# Stress-domain period on a surface with two anisotropic terminations

A surface whose two terminations carry different stress along one direction can lower its energy by dividing into stripes. Each boundary costs energy, but the stress jump there pulls on the crystal, and the crystal relaxes. For equal stripes of width $L$ the energy per area is

$$E(L)=\frac{C_1}{L}-\frac{C_2}{L}\ln\frac{L}{\pi a},\qquad C_2=\frac{F^2(1-\nu)}{2\pi\mu},$$

with its minimum at $L_0=\pi a\,e^{1+C_1/C_2}$. The full period, after which the same termination returns, is $2L$.

## Premises and conventions

1. The crystal is an isotropic, linear elastic half-space $z\ge 0$ with shear modulus $\mu$ and Poisson ratio $\nu$. The stripes run along $y$, and the strain is plane: $\varepsilon_{yy}=0$. There is no average strain along $x$.
2. The two terminations are copies of each other, rotated by a quarter turn. They have the same energy per area without strain. Their principal surface stresses lie along $x$ and $y$ and are exchanged by the rotation.
3. The surface stress $s(x)$ is the $xx$ component, a force per length. It jumps by $\pm F$ at successive boundaries, where $F$ is the difference between the two principal values. Surface energy is kept to first order in strain.
4. Each jump is spread over a Lorentzian profile of half-width $a$. This defines the core cutoff.
5. $C_1$ is the energy per length of a boundary, averaged over the two alternating kinds, without the elastic relaxation energy calculated below. Step height enters through the miscut geometry alone, and force dipoles at the steps are left out.

$E$ is counted per area of the terrace plane, relative to unrelaxed terraces without boundaries.

## Step 1: from stress jumps to an energy

The forces on a surface strip between $x$ and $x+dx$ differ by $s(x+dx)-s(x)$. The strip passes this on to the crystal as a tangential force per area

$$f(x)=\frac{ds}{dx}.$$

Let $u(x)$ be the surface displacement along $x$. Averaged over one period, the surface contributes $\langle s\,u'\rangle=-\langle f u\rangle$, by partial integration with periodic $s$ and $u$. By Clapeyron's theorem for a linear elastic body, the crystal stores $+\tfrac12\langle fu\rangle$. The sum is

$$E_{\rm el}=-\tfrac12\langle f u\rangle .$$

## Step 2: response of the half-space

Apply a single wave $f=f_k\cos kx$ with $k>0$ and no normal force. Use the Airy function $\chi$, with

$$\sigma_{xx}=\partial_z^2\chi,\quad \sigma_{zz}=\partial_x^2\chi,\quad \sigma_{xz}=-\partial_x\partial_z\chi .$$

These stresses satisfy force balance identically, and compatibility requires $\nabla^4\chi=0$. The solution that decays with depth and has $\sigma_{zz}=0$ at $z=0$ is

$$\chi=\frac{f_k}{k}\,z\,e^{-kz}\sin kx .$$

Its prefactor follows from the boundary condition. The outward normal points along $-z$, so the applied force per area is $-\sigma_{xz}(z=0)=f_k\cos kx$, as required.

At the surface $\sigma_{xx}=-2f_k\sin kx$. Hooke's law in plane strain then gives

$$\frac{du}{dx}=\frac{(1-\nu)\sigma_{xx}-\nu\sigma_{zz}}{2\mu}=-\frac{1-\nu}{\mu}f_k\sin kx .$$

Integration, with the rigid translation set to zero, yields

$$u=\frac{1-\nu}{\mu k}\,f_k\cos kx .$$

The response grows as $1/k$. This slow decay with wavenumber produces the logarithm in the energy.

## Step 3: forces of the stripe pattern

Before spreading, the boundaries at $x=nL$ carry line forces of alternating sign:

$$f(x)=F\sum_n(-1)^n\delta(x-nL).$$

The period is $2L$, so the wavenumbers are $k_m=m\pi/L$. The cosine coefficient is

$$\frac1L\,F\,[1-\cos(m\pi)],$$

which equals $2F/L$ for odd $m$ and zero for even $m$. The Lorentzian $a/[\pi(x^2+a^2)]$ has the Fourier transform $e^{-|k|a}$. Spreading the jumps therefore gives

$$f(x)=\frac{2F}{L}\sum_{m=1,3,5,\dots}e^{-m\pi a/L}\cos\frac{m\pi x}{L}.$$

## Step 4: the sum over waves

Different waves are orthogonal over a period, and $\langle\cos^2\rangle=\tfrac12$. Insert the response from Step 2:

$$E_{\rm el}=-\frac14\sum_{m\ \rm odd}\frac{4F^2}{L^2}\,e^{-2m\pi a/L}\,\frac{(1-\nu)L}{\mu m\pi}
=-\frac{F^2(1-\nu)}{\pi\mu L}\sum_{m\ \rm odd}\frac{e^{-2m\pi a/L}}{m}.$$

For $0<q<1$ the odd series is

$$\sum_{m\ \rm odd}\frac{q^m}{m}=\frac12\ln\frac{1+q}{1-q}.$$

With $q=e^{-2\pi a/L}$ the fraction is $\coth(\pi a/L)$. Hence

$$E_{\rm el}=-\frac{C_2}{L}\ln\coth\frac{\pi a}{L},\qquad C_2=\frac{F^2(1-\nu)}{2\pi\mu}.$$

Since $\tanh y/y\to1$ as $y\to0$, the logarithm approaches $\ln[L/(\pi a)]$ for $L\gg\pi a$. There is one boundary per width $L$, which adds $C_1/L$. This gives the stated $E(L)$.

## Step 5: the minimum

Differentiate with respect to $L$:

$$\frac{dE}{dL}=\frac{1}{L^2}\left[C_2\ln\frac{L}{\pi a}-C_1-C_2\right].$$

The bracket increases with $L$ and vanishes once, at

$$\boxed{L_0=\pi a\,\exp\!\left(1+\frac{C_1}{C_2}\right)}$$

The slope changes from negative to positive there, so this is the minimum of the logarithmic energy. Its depth and curvature are

$$E(L_0)=-\frac{C_2}{L_0},\qquad E''(L_0)=\frac{C_2}{L_0^3}.$$

Eliminating $C_1$ and $a$ in favour of $L_0$ gives a convenient form:

$$E(L)=-\frac{C_2}{L}\left[1+\ln\frac{L}{L_0}\right].$$

**The cutoff and $C_1$ belong together.** Replacing $a$ by $\lambda a$ leaves $E(L)$ unchanged if $C_1$ is replaced by $C_1-C_2\ln\lambda$. The width $L_0$ is then unchanged too. A boundary energy must therefore be quoted with its cutoff convention.

## Slightly miscut Si(100)

Consider a model Si(100) staircase in which every step descends by one layer of height $h$ and turns the termination by a quarter turn. Equal terraces then have the width

$$L_\theta=\frac{h}{\tan\theta},$$

where $\theta$ is the miscut angle. The miscut imposes this width, and $E(L_\theta)-E(L_0)$ gives the energy per area of the imposed pattern relative to the minimum.

**Elastic constants.** The compiled values for Si are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The isotropic model uses their Voigt averages:

$$\mu=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}\,C_{44},\qquad \kappa=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$

They give $\mu=$ 68.0 GPa and $\nu=$ 0.218.

**Model parameters.** The following are assumed:

- stress difference $F=$ 1.0 N/m
- mean boundary energy $C_1=$ 30 meV/nm
- core cutoff $a=$ 0.4 nm
- step height $h=$ 0.136 nm

**Preferred width.** The elastic coefficient is $C_2=$ 11.4 meV/nm, so $C_1/C_2=$ 2.63. The boxed result gives

$$L_0=\text{47.2}\ \text{nm},$$

and a full period of 94.5 nm. The miscut that imposes this width is $\theta_0=\arctan(h/L_0)=$ 0.165°.

**Check of the logarithm.** Here $\pi a/L_0=$ 0.0266. Minimising the energy with $\ln\coth(\pi a/L)$ instead gives a width of 47.21 nm, against 47.24 nm from the boxed formula.

**An imposed width near the minimum.** For a miscut of 0.15° the terraces are $L_\theta=$ 51.9 nm wide, or 1.10 times $L_0$. The energies are

- $E(L_0)=$ −0.2417 meV/nm²
- $E(L_\theta)=$ −0.2407 meV/nm²

The imposed pattern gives up 0.42 percent of the energy gain at the minimum. The loss is second order in $L_\theta-L_0$ because the slope of $E$ vanishes at $L_0$. These widths and energies belong to the model with the assumed parameters.

The plot below shows $E(L)$ for the Si elastic constants above, with $F=$ 1.0 N/m, $C_1=$ 30 meV/nm and $a=$ 0.4 nm held fixed; the vertical lines mark $L_0$ and the width $L_\theta$ imposed by a miscut of 0.15°. The energy rises steeply towards narrow stripes and much more slowly towards wide ones, and $L_\theta$ lies on the flat bottom of the minimum.

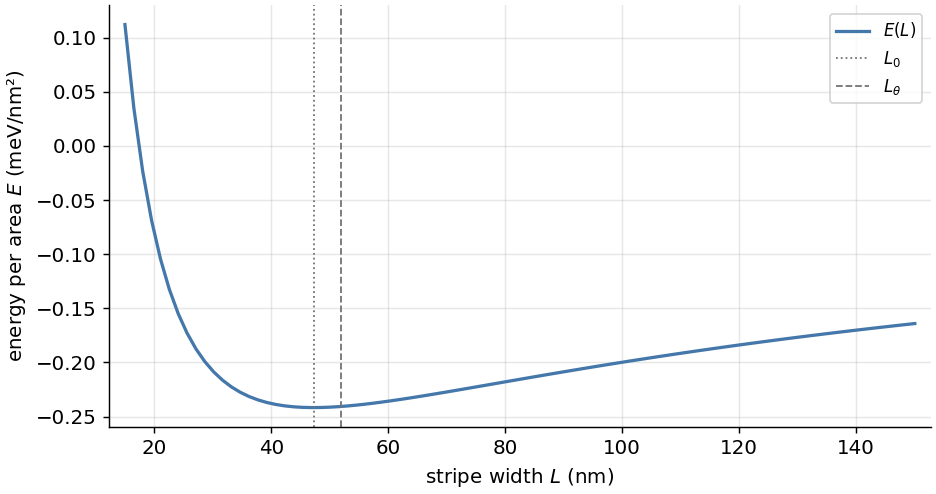

